# Optimum lid thickness for a narrow die

A thicker lid carries heat farther sideways, so more of its cooled face takes part. A thicker lid also puts more material between the die and the coolant. This guide finds the thickness at which the two effects balance. At each **Predict** prompt, stop and write down your answer before reading on.

## 1. Premises and conventions

The lid fills the layer $0<y<t$. It is unbounded in $x$ and has depth $w$ in $z$, with insulated end faces at $z=0$ and $z=w$. Its conductivity $k$ is isotropic and constant, and the state is steady.

- **Top face, $y=0$.** A die of width $a$ delivers the power $P$ as a uniform flux $P/(aw)$ over $|x|<a/2$. The rest of this face is insulated.
- **Bottom face, $y=t$.** Heat leaves with a uniform heat transfer coefficient $h$ to a coolant. The temperature rise $\theta$ is counted from the coolant.

Nothing depends on $z$, so the problem is two-dimensional. The quantity to be minimised is

$$R=\frac{\bar\theta}{P},$$

where $\bar\theta$ is the mean of $\theta$ over the die's footprint. The values of $a$, $w$, $k$ and $h$ stay fixed while $t$ varies.

Two abbreviations will help:

$$\eta=\frac hk,\qquad B=\frac{ht}{k}=\eta t .$$

Here $\eta$ is an inverse length and $B$ is the Biot number of the lid. "Narrow" will mean $a\ll k/h$, that is, $\eta a\ll1$.

## 2. A first attempt with two resistors

Start with the simplest network: a vertical column under the die, in series with a fin on each side.

The column has length $t$ and cross-section $aw$, so its resistance is $t/(kaw)$.

For the fins, take $\theta$ as uniform across the thickness. The heat balance of a slice of lid is $kt\,\theta''=h\theta$. Its decaying solution is $\theta_0e^{-x/L}$ with $L=\sqrt{kt/h}$. One side then carries the heat $ktw\theta_0/L=w\theta_0\sqrt{hkt}$. Two sides carry twice as much, and for $a\ll L$ the strip under the die adds no cooled area of its own to this order. The network is

$$R_{\rm net}=\frac{t}{kaw}+\frac{1}{2w\sqrt{hkt}} .$$

**Predict:** which thickness makes $R_{\rm net}$ smallest?

Set the derivative to zero:

$$\frac{1}{ka}-\frac{1}{4\sqrt{hk}\,t^{3/2}}=0
\quad\Longrightarrow\quad
t_{\rm net}=\left(\frac{a^2k}{16h}\right)^{1/3}.$$

The first term of $R_{\rm net}$ is linear in $t$ and the second is convex, so this is the network's minimum.

**Predict:** is this thickness smaller or larger than the die width?

Multiply $t_{\rm net}^3=a^2k/(16h)$ by $t_{\rm net}$ and insert $L^2=kt_{\rm net}/h$. This gives $t_{\rm net}^4=a^2L^2/16$, hence

$$t_{\rm net}^2=\frac{aL}{4},\qquad \frac{t_{\rm net}}{a}=\frac12\sqrt{\frac La}.$$

The fin term required $a\ll L$. In that limit $t_{\rm net}/a$ grows without bound. The column would have to confine heat to the width $a$ over a depth much larger than $a$, although the material beside it conducts equally well. The two premises of the network therefore conflict at its own minimum. The thickness $t_{\rm net}$ is the optimum of the network, and the optimum of the lid has to come from the heat equation.

## 3. The temperature field, one harmonic at a time

In the lid, $\theta$ obeys $\partial_x^2\theta+\partial_y^2\theta=0$. The die's flux is even in $x$, so write it as a cosine integral:

$$q(x)=\frac{P}{\pi w}\int_0^\infty \sigma(s)\cos(sx)\,ds,\qquad
\sigma(s)=\frac1a\int_{-a/2}^{a/2}\cos(sx)\,dx=\frac{\sin(sa/2)}{sa/2}.$$

The equations are linear. It is enough to find the response $Y(s,y)\cos(sx)$ to a unit flux $\cos(sx)$ at the top. The three conditions on $Y$ are

$$\partial_y^2Y=s^2Y,\qquad -k\,\partial_yY\big|_{y=0}=1,\qquad -k\,\partial_yY\big|_{y=t}=hY\big|_{y=t}.$$

**Predict:** which combination of $\cosh s(t-y)$ and $\sinh s(t-y)$ meets the condition at the bottom?

At $y=t$ the cosh has value 1 and slope 0, while the sinh has value 0 and slope $-s$. The ratio of their coefficients must therefore be $s:\eta$. The top condition fixes the common factor:

$$Y(s,y)=\frac{s\cosh s(t-y)+\eta\sinh s(t-y)}{k\,s\,D},$$

with

$$D=s\sinh st+\eta\cosh st,\qquad N=s\cosh st+\eta\sinh st .$$

At the top face the response is $Z(s,t)=Y(s,0)=N/(ksD)$.

To obtain $\bar\theta$, average $\cos(sx)$ over the footprint. This average is $\sigma(s)$ again, so

$$\boxed{R(t)=\frac{1}{\pi w}\int_0^\infty\sigma^2(s)\,Z(s,t)\,ds}$$

The integral converges. As $s\to0$, $Z$ tends to the finite value $1/h+t/k$. As $s\to\infty$, $Z$ falls as $1/(ks)$ and $\sigma^2$ is bounded by $4/(sa)^2$.

## 4. Which harmonics gain from a thicker lid?

**Predict:** does $Z(s,t)$ rise or fall with $t$? Consider long waves (small $s$) and short waves (large $s$) separately.

Differentiate the two abbreviations with respect to $t$:

$$\partial_tN=sD,\qquad \partial_tD=sN .$$

The quotient rule then gives

$$\frac{\partial Z}{\partial t}=\frac{1}{ks}\,\frac{sD^2-sN^2}{D^2}=\frac{D^2-N^2}{kD^2}.$$

In $D^2-N^2$ the cross terms cancel, and $\cosh^2-\sinh^2=1$ leaves

$$D^2-N^2=\eta^2-s^2 .$$

Hence

$$\frac{\partial Z}{\partial t}=\frac{\eta^2-s^2}{k\,D^2}.$$

The sign depends on $s$ alone. Harmonics with $s<\eta$ meet more resistance in a thicker lid, and harmonics with $s>\eta$ meet less. At $s=\eta$ we have $N=D$, so $Z=1/h$ for every thickness.

The derivative may be taken under the integral. For $t\ge t_0>0$ we have $D\ge\eta\cosh st_0$ and $\sigma^2\le1$. The differentiated integrand is therefore bounded by $(\eta^2+s^2)/(k\eta^2\cosh^2st_0)$, which is integrable. The result is

$$\frac{dR}{dt}=\frac{1}{\pi kw}\int_0^\infty\sigma^2(s)\,\frac{\eta^2-s^2}{D^2(s,t)}\,ds .$$

## 5. Can there be several optima?

A zero of $dR/dt$ might be a maximum, or one of several minima. We rule this out before solving for it.

Choose $t_2>t_1$ and form the ratio $\rho(s)=D(s,t_1)/D(s,t_2)$.

**Claim:** $\rho$ decreases with $s$.

Since $\partial_t\ln D=sN/D$,

$$\ln\rho(s)=-\int_{t_1}^{t_2}\frac{sN}{D}\,dt ,$$

and it suffices that $sN/D$ increases with $s$. The derivatives with respect to $s$ are $\partial_sN=\cosh st+tD$ and $\partial_sD=\sinh st+tN$. Therefore

$$D^2\,\partial_s\!\left(\frac{sN}{D}\right)=ND+s(D\cosh st-N\sinh st)+st(D^2-N^2).$$

The bracket in the middle equals $\eta$, and the last bracket equals $\eta^2-s^2$. Expand $ND$, write $x=st$, and collect terms:

$$D^2\,\partial_s\!\left(\frac{sN}{D}\right)=s^2(\sinh x\cosh x-x)+\eta^2(\sinh x\cosh x+x)+s\eta(\cosh^2x+\sinh^2x+1).$$

For $x>0$, $\sinh x\cosh x=\tfrac12\sinh2x>x$. Every term is positive, which proves the claim.

**Predict:** how does a decreasing $\rho$ limit the number of zeros?

Let $K(t)$ denote the integral in $dR/dt$. The factor $\eta^2-s^2$ changes sign at $s=\eta$, from positive to negative. The factor $\rho^2(s)-\rho^2(\eta)$ does the same. Their product is never negative, so

$$K(t_2)=\int_0^\infty\sigma^2\frac{\eta^2-s^2}{D^2(s,t_1)}\rho^2(s)\,ds>\rho^2(\eta)\,K(t_1).$$

If $K(t_1)\ge0$, then $K(t_2)>0$ at every larger thickness. So $dR/dt$ changes sign at most once, from negative to positive. A zero, if there is one, is the single global minimum. The argument used only $\sigma^2\ge0$, so it holds for every die width.

## 6. The narrow-die limit

Measure $s$ in units of $1/t$ by setting $u=st$. The derivative becomes

$$\frac{dR}{dt}=\frac{1}{\pi kwt}\int_0^\infty\left[\frac{\sin(ua/2t)}{ua/2t}\right]^2\frac{B^2-u^2}{(u\sinh u+B\cosh u)^2}\,du .$$

**Predict:** what happens to the square bracket when $a\ll t$, and what does this do to the optimum's dependence on $a$?

The bracket tends to 1 at each fixed $u$, and its square never exceeds 1. The remaining factor is absolutely integrable because its denominator grows exponentially. By dominated convergence, the integral tends to

$$J(B)=\int_0^\infty\frac{B^2-u^2}{(u\sinh u+B\cosh u)^2}\,du .$$

The die width has dropped out. The condition for the optimum, $J(B)=0$, contains one unknown number and no material constants.

A zero exists because $J$ is continuous and changes sign: $J(1/4)=$ −0.433 and $J(1)=$ 0.401. The argument of Section 5, with $\sigma^2$ replaced by 1, shows that there is no second zero. Numerical root finding gives

$$B_*=\text{0.4568}.$$

The narrow-die optimum is therefore

$$\boxed{t_*=B_*\,\frac kh,\qquad J(B_*)=0,\qquad a\ll \frac kh}$$

The limit carries over to small but finite widths. Just below $B_*$ the limiting integral is negative, and just above it is positive. For sufficiently small $\eta a$ the full integral has the same two signs, so its single zero lies between them. As $\eta a\to0$, that zero tends to $B_*$.

**Predict:** if the heat transfer coefficient doubles, what happens to $t_*$? And if the die width is halved?

Doubling $h$ halves $t_*$. Halving $a$ leaves the limiting $t_*$ unchanged. By contrast, $t_{\rm net}$ scales as $h^{-1/3}$ and $a^{2/3}$. The extra width dependence came from the column.

There is a direct way to see why the width disappears. Changing $a$ alters the crowded field close to the die. That field consists of harmonics with $st\gg1$. For them $D^2$ is exponentially large, so $\partial Z/\partial t$ is exponentially small. They add to $R$, but they do not respond to the position of the bottom face.

## 7. A formula for the resistance itself

To compare thicknesses we also need $R$. The same substitution $u=st$ in the boxed integral of Section 3 gives, with $\alpha=a/t$,

$$R=\frac{\Phi}{\pi kw},\qquad
\Phi=\int_0^\infty\left[\frac{\sin(\alpha u/2)}{\alpha u/2}\right]^2\frac{u+B\tanh u}{u\,(u\tanh u+B)}\,du .$$

**Predict:** the integrand oscillates at large $u$. How can its tail be found without following every oscillation?

Split the range at $u=20$. Beyond that point $1-\tanh u<2e^{-40}$, and with $\tanh u=1$ the last fraction becomes $1/u$. Put $p=\alpha u/2$ and $X=10\alpha$. Two integrations by parts give the tail:

$$\int_X^\infty\frac{\sin^2p}{p^3}\,dp=\frac{\sin^2X}{2X^2}+\frac{\sin2X}{2X}-\mathrm{Ci}(2X),$$

where $\mathrm{Ci}(z)=-\int_z^\infty(\cos v/v)\,dv$. The part from 0 to 20 is a smooth numerical integral. The integrals for $J$ can be cut at the same point, since their integrands have fallen by a factor of order $e^{-40}$ there.

## 8. Numerical illustration: a diamond spreader under a GaAs laser bar

Consider a model of a CVD diamond spreader that carries a GaAs laser bar. The bar lies along $z$ with length $w=$ 10 mm, and its footprint has width $a=$ 1 mm. It delivers $P=$ 50 W uniformly to the spreader. The spreader's conductivity is assumed to be $k=$ 1500 W/(m K), and the heat transfer coefficient at its cooled face is assumed to be $h=$ 10⁵ W/(m² K). The results below belong to this model. They count the temperature rise from the coolant to the bar's footprint, without any drop inside the bar.

**Check the premise.** The narrowness parameter is $ha/k=$ 0.0667, which is small compared with 1.

**Find the optimum.** The characteristic length is $k/h=$ 15 mm, so

$$t_*=B_*\frac kh=\text{6.85}\ \text{mm}.$$

Solving $dR/dt=0$ with the actual width kept in the integral gives 6.84 mm. The two thicknesses agree to better than 1 percent.

**Predict:** will the network's thickness $t_{\rm net}$ give a higher or a lower temperature than $t_*$?

Insert each thickness into the formula of Section 7:

| Choice of thickness | $t$ (mm) | $R$ (K/W) | $\bar\theta=PR$ (K) |
|---|---:|---:|---:|
| $t_{\rm net}$ | 0.979 | 0.141 | 7.03 |
| $t_*/2$ | 3.43 | 0.110 | 5.51 |
| $t_*$ | 6.85 | 0.107 | 5.33 |
| $2t_*$ | 13.7 | 0.109 | 5.47 |

The thickness $t_*$ gives the lowest temperature of the four. At $t_{\rm net}$ the two-resistor formula would predict 0.196 K/W, more than the field solution gives for the same lid. For this model the narrow-die formula gives an optimum thickness of 6.85 mm, at which the mean footprint temperature is 5.33 K above the coolant.

The resistance $R$ is plotted against the lid thickness $t$ for the bar's width $a=$ 1 mm and for half and twice that width, with $k=$ 1500 W/(m K), $h=$ 10⁵ W/(m² K) and $w=$ 10 mm held fixed. A narrower die raises the whole curve, but all three minima lie close to the narrow-die optimum $t_*$, marked by the vertical line. Each curve climbs steeply towards thin lids and only slowly towards thick ones.

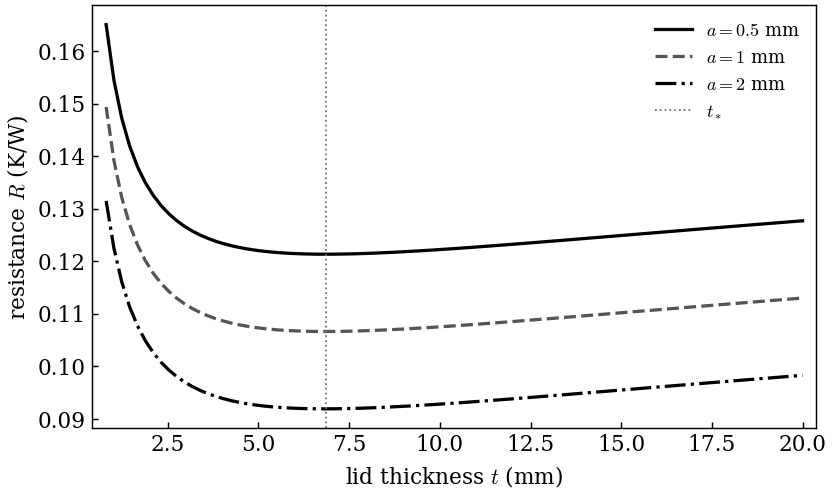

